# Appendix A. Response of the area of a crosstalk pulse to changes in a coupled line

## A.1 Network and premises

A quiet wire, the victim, is coupled capacitively to a switching wire, the aggressor. The victim is a tree of positive resistors with nodes $j=1,\dots,N$. Its driver holds the root to ground through a resistance $R_d$, and no other resistive path leads to ground. Node $j$ has a capacitance $C_{gj}$ to ground, which includes its capacitance to any conductor at fixed potential. It also has a coupling capacitance $C_{cj}$ to a point of the aggressor at voltage $u_j(t)$. All elements are linear and constant in time, $C_{gj}+C_{cj}>0$ at each node, and the model contains no inductance.

The victim voltages $v_j(t)$ are zero before the transition, which begins at $t=0$. Every $u_j$ changes by the same total amount $V$, counted positive for a rising aggressor, and $\int_0^\infty|du_j/dt|\,dt$ is finite. Within these premises the $u_j$ may differ in delay and shape, may overshoot, and may include the loading of the aggressor by the victim. The area of the noise pulse at node $k$ is the signed integral

$$A_k=\int_0^\infty v_k(t)\,dt. \tag{A1}$$

## A.2 The area of the pulse

Kirchhoff's current law at node $j$ reads

$$(C_{gj}+C_{cj})\frac{dv_j}{dt}+\sum_k G_{jk}v_k=C_{cj}\frac{du_j}{dt}, \tag{A2}$$

where $G$ is the conductance matrix of the victim, driver included. The quadratic form $\sum_{jk}v_jG_{jk}v_k$ is the power dissipated in the resistors, which is positive for any nonzero set of voltages. The symmetric matrix $G$ is therefore positive definite, and the free solutions of (A2) decay exponentially. Each $v_j$ is a sum of convolutions of such exponentials with the integrable functions $du_k/dt$, so it is integrable and returns to zero.

Integrate (A2) over all time. The first term gives nothing, because $v_j$ starts and ends at zero, and there remains

$$\sum_k G_{jk}A_k=VC_{cj}. \tag{A3}$$

This is a direct-current problem in which areas take the place of voltages and the charges $VC_{cj}$ take the place of injected currents.

To invert $G$, inject a steady current $I$ at node $j$. In a tree it flows along the single path from $j$ through the driver to ground, and the side branches carry no current. Node $k$ then stands at the voltage $IR_{kj}$, where $R_{kj}$ is the resistance common to the paths from $k$ and from $j$ to ground, with $R_d$ included. Hence $(G^{-1})_{kj}=R_{kj}$, and

$$A_k=V\sum_j R_{kj}C_{cj}. \tag{A4}$$

The shape of the edge, its duration and the ground capacitances are absent from (A4). Each coupling capacitor delivers the net charge $VC_{cj}$, each ground capacitor ends with the charge it had at the start, and all the delivered charge leaves through the resistors.

## A.3 The uniformly coupled line

### Area at the far end

Let the victim be a line of length $L$, driven at $x=0$ and open at $x=L$. Its resistance, coupling capacitance and ground capacitance per unit length are $r$, $c_c$ and $c_g$. The totals are $R_w=rL$, $C_c=c_cL$ and $C_g=c_gL$, and $C=C_c+C_g$. The path from the far end to ground contains the whole path from any point $x$, so the common resistance is $R_d+rx$. In the continuum limit, (A4) gives the far-end area

$$A=V\int_0^L c_c\,(R_d+rx)\,dx=VC_c\left(R_d+\frac{R_w}{2}\right). \tag{A5}$$

The area is the sum of a driver term and a wire term. Their shares are $1-f$ and $f$, with

$$f=\frac{R_w/2}{R_d+R_w/2},\qquad 0<f<1. \tag{A6}$$

### Peak at the far end

For statements about the peak voltage we add the premise that the aggressor has the same voltage $u(t)$ along its whole length. Equation (A2) and the end conditions become

$$(c_g+c_c)\,\partial_t v=\frac{1}{r}\,\partial_x^2v+c_c\frac{du}{dt},\qquad v(0,t)=\frac{R_d}{r}\,\partial_xv(0,t),\qquad \partial_xv(L,t)=0. \tag{A7}$$

A step of height $V$ lifts the whole line to $VC_c/C$, after which the charge diffuses out through the driver. Write the far-end step response as $(VC_c/C)\,g(s)$, with the scaled time $s=t/(R_wC)$. The function $g$ starts at $g(0)=1$ and has a single parameter, $\beta=R_d/R_w$.

By the maximum principle for the diffusion equation, the voltage stays between zero and its uniform initial value. Comparing the solution with a copy of itself shifted in time then shows that it rises nowhere. Thus $g$ is nonnegative and nonincreasing.

A linear ramp of duration $T$ is a superposition of small steps. With $\theta=T/(R_wC)$ it produces

$$v(L,t)=\frac{VC_c}{C}\,\frac{\Phi(s)-\Phi(s-\theta)}{\theta},\qquad \Phi(s)=\int_0^s g(s')\,ds', \tag{A8}$$

where $\Phi=0$ for negative argument. For $V>0$ the slope is proportional to $g(s)\ge0$ during the ramp and to $g(s)-g(s-\theta)\le0$ after it. The peak therefore occurs at $t=T$ and equals

$$v_p=\frac{VC_c}{C}\,\frac{\Phi(\theta)}{\theta}=\frac{VC_cR_w}{T}\,\Phi(\theta). \tag{A9}$$

As $\theta$ grows, $\Phi(\theta)$ cannot fall, while the mean $\Phi(\theta)/\theta$ cannot rise. The two forms in (A9) thus bound a change of the peak from opposite sides.

### Reference line

The victim is a model metal line standing in for a cobalt interconnect, and every number below is a result of this model. The line has a rectangular section of width $w$ and height $h$, and it runs beside one aggressor of the same section at pitch $p$. The model takes a resistivity $\rho$ independent of width and a parallel-plate coupling through a dielectric of relative permittivity $\varepsilon_r$:

$$r=\frac{\rho}{wh},\qquad c_c=\frac{\varepsilon_r\varepsilon_0h}{p-w}. \tag{A10}$$

The assumed parameters are $w$ = 20 nm, $h$ = 40 nm, $p$ = 40 nm, $\rho$ = 200 Ω nm, $\varepsilon_r$ = 3, $c_g$ = 80 pF/m and $R_d$ = 2 kΩ. Width and gap are equal, so $w=p/2$. The given conditions are a length $L$ = 30 µm and a rising ramp with $V$ = 0.8 V and $T$ = 20 ps.

These values give $R_w$ = 7.50 kΩ, $C_c$ = 1.59 fF and $C_g$ = 2.40 fF. The reference area is $A_0$ = 7.33 V ps, and the wire share is $f$ = 0.652. In all ratios below, $f$ denotes this reference value.

## A.4 Question

Each of the following changes is made separately, starting from the reference line. Predict the sign and size of the change in the far-end area, first by reasoning and then by calculation. For the ramps in changes 1 to 3, also bound and calculate the change in the peak.

1. The ramp lasts four times as long, or it is replaced by the edge $u=V(1-e^{-t/T})$.
2. The ground capacitance is doubled.
3. The permittivity is lowered by one fifth, which scales both $c_c$ and $c_g$.
4. The driver resistance is halved.
5. The resistivity is raised by one half.
6. The length of both wires is doubled.
7. Both wires are made one fifth wider, or one fifth narrower, at fixed pitch and height.
8. The coupling is removed along the near half of the line, or along the far half.
9. The far end is tied to ground through a second resistance equal to $R_d$.

## A.5 Predictions by reasoning

By (A3), a change can act on the area through the injected charge or through the resistances by which that charge leaves.

**1. Edge.** Neither the charge nor the resistances change, so the area stays at $A_0$ for both new edges. For the slower ramp, $\theta$ is four times as large. The first form of (A9) shows that the peak cannot rise, and the second shows that it keeps at least one quarter of its value.

**2. Ground capacitance.** The added capacitance stores charge during the pulse and returns all of it, so the area again stays at $A_0$. The total capacitance grows by the factor $\kappa=(C_c+2C_g)/(C_c+C_g)$, and $\theta$ falls by the same factor. By the second form of (A9) the peak cannot rise. By the first form it keeps at least the fraction $1/\kappa$ = 0.625 of its value.

**3. Permittivity.** The injected charge falls by one fifth at fixed resistances, so $A/A_0=4/5$. The accompanying fall of $C_g$ has no effect on the area. The divider ratio $C_c/C$ is unchanged and $\theta$ grows by the factor $5/4$. The two forms of (A9) then place the peak between $4/5$ of its reference value and the full value.

**4. Driver.** All the charge passes through the driver, so the driver term is halved while the wire term is unchanged:

$$\frac{A}{A_0}=\frac{1-f}{2}+f=1-\frac{1-f}{2}.$$

The area falls by less than one half. In the limit $R_d\to0$ the fraction $f$ of the reference area remains.

**5. Resistivity.** The wire term grows by one half and the driver term is unchanged, so $A/A_0=1+f/2$. The area rises by less than one half. Since $f>1/2$ for the reference line, a given relative change of $\rho$ has a larger effect than the same relative change of $R_d$.

**6. Length.** The injected charge doubles, which doubles the driver term. The mean wire resistance on its way out also doubles, so the wire term grows fourfold:

$$\frac{A}{A_0}=2(1-f)+4f=2(1+f).$$

The factor lies between 2 and 4. The linear and the quadratic term are equal at the length $2R_d/r$ = 16 µm, and the reference line is longer than this.

**7. Width.** Two effects compete: a wider line has less resistance, but the narrower gap couples more charge into it. From (A5) and (A10), at the reference point,

$$\frac{\partial\ln A}{\partial\ln w}=\frac{w}{p-w}-f=1-f>0.$$

At $w=p/2$ the coupling rises and the wire resistance falls with $w$ at equal relative rates. At this width the coupling therefore prevails, because it multiplies both terms of the area, whereas the lower resistance reduces the wire term alone.

Widening by one fifth multiplies $C_c$ by $5/4$ and $R_w$ by $5/6$, so $A/A_0=\tfrac54(1-f/6)$. This exceeds unity for every $f$ between 0 and 1. Narrowing by one fifth multiplies $C_c$ by $5/6$ and $R_w$ by $5/4$, so $A/A_0=\tfrac56(1+f/4)$. This is a decrease when $f<4/5$, a condition that the reference line meets.

**8. Position of the coupling.** Either removal halves the injected charge, and any ground capacitance that replaces the coupling drops out. Charge injected in the far half meets the mean resistance $R_d+3R_w/4$, while charge injected in the near half meets $R_d+R_w/4$. Removing the near coupling therefore leaves $A/A_0=1/2+f/4$, and removing the far coupling leaves $A/A_0=1/2-f/4$. The far half contributes more than half of the reference area, and the two ratios add to unity by superposition.

**9. Second holding resistance.** There are now two paths to ground, so the common-path rule for $R_{kj}$ no longer applies. Equation (A3) still holds, because its derivation required a positive definite $G$ and made no use of the tree structure. The integrated problem is symmetric about the middle of the line, so the charge $VC_c/2$ leaves through each end. The far-end area is $VC_cR_d/2$, which gives $A/A_0=(1-f)/2$, a fall by more than one half.

The largest area now lies at the middle of the line. The net charge passing a point at distance $y$ from the middle is $Vc_cy$, directed towards the nearer end. Integrating $rVc_cy$ from $y=0$ to $L/2$ adds $VC_cR_w/8$ to the area at the end, so

$$A_{\mathrm{mid}}=VC_c\left(\frac{R_d}{2}+\frac{R_w}{8}\right). \tag{A11}$$

## A.6 Calculation

### Changes of charge and resistance

For changes 3 to 9 we solve (A3) by matrix inversion for a ladder of four equal cells, each with a node at its centre and a quarter of the coupling capacitance. Neighbouring nodes are joined by $R_w/4$, and the first node is joined to ground by $R_d+R_w/8$. With the far end open, no current flows in the last half cell, and the far end follows the last node. The integrand of (A5) is linear in $x$, so the sum over cell centres equals the integral.

In change 8 the coupling of two cells is set to zero. In change 9 the last node is joined to ground by $R_w/8+R_d$, and the far end carries the fraction $R_d/(R_d+R_w/8)$ of its voltage.

| Change | Predicted $A/A_0$ | Predicted area (V ps) | Ladder area (V ps) | Change of area (%) |
|---|---|---|---|---|
| Reference | $1$ | 7.33 | 7.33 | 0 |
| 3. Lower permittivity | $4/5$ | 5.87 | 5.87 | -20.0 |
| 4. Driver halved | $1-(1-f)/2$ | 6.06 | 6.06 | -17.4 |
| 5. Higher resistivity | $1+f/2$ | 9.72 | 9.72 | +32.6 |
| 6. Length doubled | $2(1+f)$ | 24.2 | 24.2 | +230.4 |
| 7. Wider | $\frac54(1-f/6)$ | 8.17 | 8.17 | +11.4 |
| 7. Narrower | $\frac56(1+f/4)$ | 7.11 | 7.11 | -3.1 |
| 8. Near coupling removed | $1/2+f/4$ | 4.86 | 4.86 | -33.7 |
| 8. Far coupling removed | $1/2-f/4$ | 2.47 | 2.47 | -66.3 |
| 9. Both ends held | $(1-f)/2$ | 1.28 | 1.28 | -82.6 |

In change 9, (A11) gives an area of 2.47 V ps at the middle of the line.

At fixed pitch and height the area has a minimum in $w$. With $w_0=\rho L/(2hR_d)$, equations (A5) and (A10) give $A\propto(w+w_0)/[w(p-w)]$, which diverges at $w=0$ and at $w=p$. Its derivative vanishes where $w^2+2w_0w-w_0p=0$, that is, at

$$w_*=\sqrt{w_0^2+w_0p}-w_0. \tag{A12}$$

Here $w_*$ = 16.4 nm, which lies between the narrowed width and the reference width. The area at $w_*$ is 3.1% below $A_0$, and no choice of width at this pitch and height lowers it further.

### Changes of waveform and capacitance

For changes 1 to 3 we solve (A7) in time. The modes $\cos[\lambda_n(1-x/L)]$ satisfy the condition at the open end, and the condition at the driver requires $\beta\lambda_n\tan\lambda_n=1$. This equation has one root between $(n-1)\pi$ and $(n-\tfrac12)\pi$ for each $n=1,2,\dots$ Expanding the uniform initial voltage in these orthogonal modes gives

$$g(s)=\sum_n a_ne^{-\lambda_n^2s},\qquad a_n=\frac{\int_0^1\cos(\lambda_n\xi)\,d\xi}{\int_0^1\cos^2(\lambda_n\xi)\,d\xi}=\frac{4\sin\lambda_n}{2\lambda_n+\sin2\lambda_n}. \tag{A13}$$

The reference line has $\beta$ = 0.267, $\lambda_1$ = 1.25, $R_wC$ = 30.0 ps and $\theta$ = 0.668. The areas in the next table come from inserting the first five terms of (A13) in (A8) and integrating the pulse numerically, a route that does not use (A4).

For the peaks, (A5) applied to a step gives $\Phi(\infty)=\beta+1/2$, so that

$$\Phi(\theta)=\beta+\frac12-\sum_n\frac{a_n}{\lambda_n^2}\,e^{-\lambda_n^2\theta}. \tag{A14}$$

This is inserted in (A9), again with five terms. The last column is the effective pulse width $A/v_p$.

| Case | Integrated area (V ps) | Peak (mV) | Peak relative to reference | Predicted bounds | Width (ps) |
|---|---|---|---|---|---|
| Reference | 7.33 | 234 | 1 | – | 31.3 |
| 1. Slower ramp | 7.33 | 90.2 | 0.385 | $1/4$ to 1 | 81.3 |
| 2. Doubled $C_g$ | 7.33 | 171 | 0.729 | $1/\kappa$ to 1 | 42.9 |
| 3. Lower permittivity | 5.87 | 212 | 0.904 | $4/5$ to 1 | 27.7 |

For the exponential edge of change 1, convolution of (A13) with $du/dt$ gives

$$v(L,t)=\frac{VC_c}{C}\sum_n a_n\,\frac{e^{-\lambda_n^2s}-e^{-s/\theta}}{1-\lambda_n^2\theta}. \tag{A15}$$

With five terms this pulse peaks at 137 mV and has the area 7.33 V ps. All five integrated areas agree with the predictions to within one part in a thousand, and each ramp peak lies within its bounds. The slower ramp and the doubled ground capacitance lower the peak and widen the pulse in inverse proportion. The lower permittivity removes one fifth of the area but 9.6% of the peak.

How can pulses of such different height have the same area? The figure shows the far-end voltage from (A8) and (A15) for the reference ramp with $T$ = 20 ps and for changes 1 and 2, with all other parameters at their reference values. Each change lowers the peak from its reference value of 234 mV, but the pulse lasts longer by just enough that all four curves enclose the area $A_0$ = 7.33 V ps.

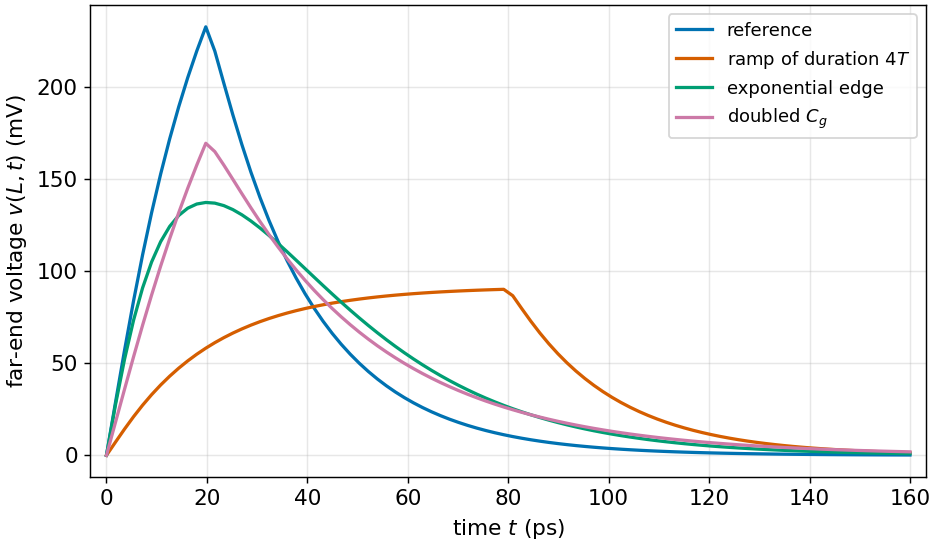

Finally, $\Phi(\theta)\le\beta+1/2$ turns (A9) into the bound

$$v_p\le\frac{A}{T}=\frac{VC_c}{T}\left(R_d+\frac{R_w}{2}\right), \tag{A16}$$

which holds for a rising ramp, uniform along the aggressor, whatever the ground capacitance. The reference pulse reaches 63.9% of this bound, and the pulse from the slower ramp reaches 98.4% of its own.